Oxide thickness over patterned areas: the effective-density law and its inversion

On the premises. Model an HDP oxide over a logic die with an embedded SRAM block as plateaus of equal initial thickness, with vertical walls and a common step height z₁. The film is thick enough not to be polished through. The effective density ρ (0 < ρ < 1) is the raised fraction of the oxide surface, averaged with a normalised weight that represents the pad, and is held constant in time. Preston's law holds at uniform sliding speed: the removal rate is proportional to local pressure and equals K on a blanket film at the applied pressure P. While a site's step stands, its raised area carries the whole load, at pressure P/ρ, and its recessed area loses nothing. Afterwards the whole site feels P.

On the two branches. The raised film recedes at K/ρ, so the step clears at t_c = ρz₁/K. By then z₁ has been removed, and the blanket rate takes a further K(t − t_c). The loss of raised film is

d = Kt/ρ for t ≤ t_c,
d = z₁(1 − ρ) + Kt for t ≥ t_c.  (1)

After t_c the recessed area has lost d − z₁, so the area-weighted loss is Kt in both stages.

On when the range freezes. Both branches decrease with ρ and join continuously, so the within-die thickness range is W = d(ρ_min) − d(ρ_max). It grows as Kt(1/ρ_min − 1/ρ_max) until the sparsest site clears, where it peaks at z₁(1 − ρ_min/ρ_max). It then falls as z₁(1 − ρ_min) − Kt(1/ρ_max − 1). Once the densest site has cleared too, at t = ρ_max z₁/K, it stays at

W∞ = z₁(ρ_max − ρ_min).  (2)

The peak is therefore W∞/ρ_max.

On the data. The following losses are made for this exercise. The logic site (L) and the SRAM site (S) are taken to be the die's density extremes.

Site | loss a at t_a = 50 s | loss b at t_b = 280 s
Logic | 369 nm | 1170 nm
SRAM | 228 nm | 1034 nm

Each reading has an independent error of standard deviation σ = 1 nm, and the times are taken as error-free. Find K, z₁, ρ_L and ρ_S.

On the inversion. Suppose that both sites clear between t_a and t_b, and put x = Kt_b. For i = L, S the first branch of (1) gives ρᵢ = Kt_a/aᵢ, and the second becomes

bᵢ = z₁ + x − (t_a/t_b) z₁x/aᵢ.  (3)

These two equations are linear in the sum Σ = z₁ + x and the product Π = z₁x:

Σ = (a_L b_L − a_S b_S)/(a_L − a_S) = 1389.9 nm,
Π = (t_b/t_a)(b_L − b_S) a_L a_S/(a_L − a_S) = 4.544 × 10⁵ nm².

Thus z₁ and x are the two roots of y² − Σy + Π = 0. Since (3) is symmetric in them, either assignment fits:

Solution | z₁ (nm) | K (nm/s) | ρ_L | ρ_S | t_c, logic (s) | t_c, SRAM (s)
I | 526 | 3.09 | 0.418 | 0.677 | 71 | 115
II | 864 | 1.88 | 0.255 | 0.412 | 117 | 189

Both have densities below one and clearing times between t_a and t_b, as supposed, so the four readings cannot separate them.

On choosing the root. A blanket monitor, also made for the exercise, loses 186 nm in 60 s with the same σ. It gives K = 3.100 ± 0.017 nm/s, which selects solution I. The errors below are those of the four patterned readings alone.

On how errors carry through. Work to first order, with r = z₁/x and gᵢ = z₁ρᵢ/aᵢ. Differentiating (3) gives

(1 − ρᵢ)δz₁ + (1 − rρᵢ)δx = eᵢ, where eᵢ = δbᵢ − gᵢδaᵢ.

The eᵢ are independent, with variances σ²(1 + gᵢ²). The determinant of this pair is Δ = (1 − r)(ρ_S − ρ_L), and Cramer's rule gives

δz₁ = [(1 − rρ_S)e_L − (1 − rρ_L)e_S]/Δ,
δx = [(1 − ρ_L)e_S − (1 − ρ_S)e_L]/Δ.

Further, δK = δx/t_b and δρᵢ/ρᵢ = δx/x − δaᵢ/aᵢ. Because δx contains δaᵢ, collect the coefficient of each reading error before adding squares. With Δ = 0.101 the result is

z₁ = 526 ± 15 nm,
K = 3.09 ± 0.04 nm/s,
ρ_L = 0.418 ± 0.005,
ρ_S = 0.677 ± 0.011.

The error of z₁ exceeds ten times that of a reading. The first-order errors of z₁ and K diverge as the two densities approach each other, and also as Kt_b approaches z₁, where solutions I and II merge.

On what the data fix directly. By (1) and (2), W∞ = b_L − b_S = 136 nm in either solution, with error √2 σ = 1.4 nm. The peak, z₁(1 − a_S/a_L), does depend on the root. For solution I the range reaches 201 nm at 71 s and falls to W∞ at 115 s. Further polishing thins both sites at the rate K and leaves the range unchanged.

Polishing time t is varied in the plot of the range W, with K, z₁, ρ_L and ρ_S held at the tabulated values of each solution. The two curves rise together until 71 s, where solution I peaks, while solution II goes on to 330 nm at 117 s before falling to the same W∞. They differ only between 71 and 189 s, so both pass through the measured differences a_L − a_S at t_a and b_L − b_S at t_b.

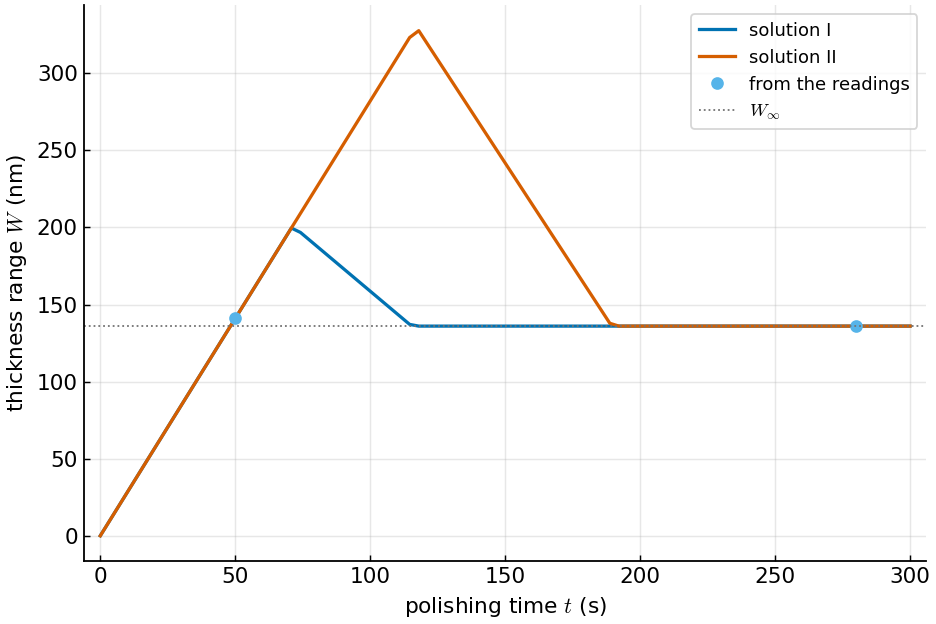

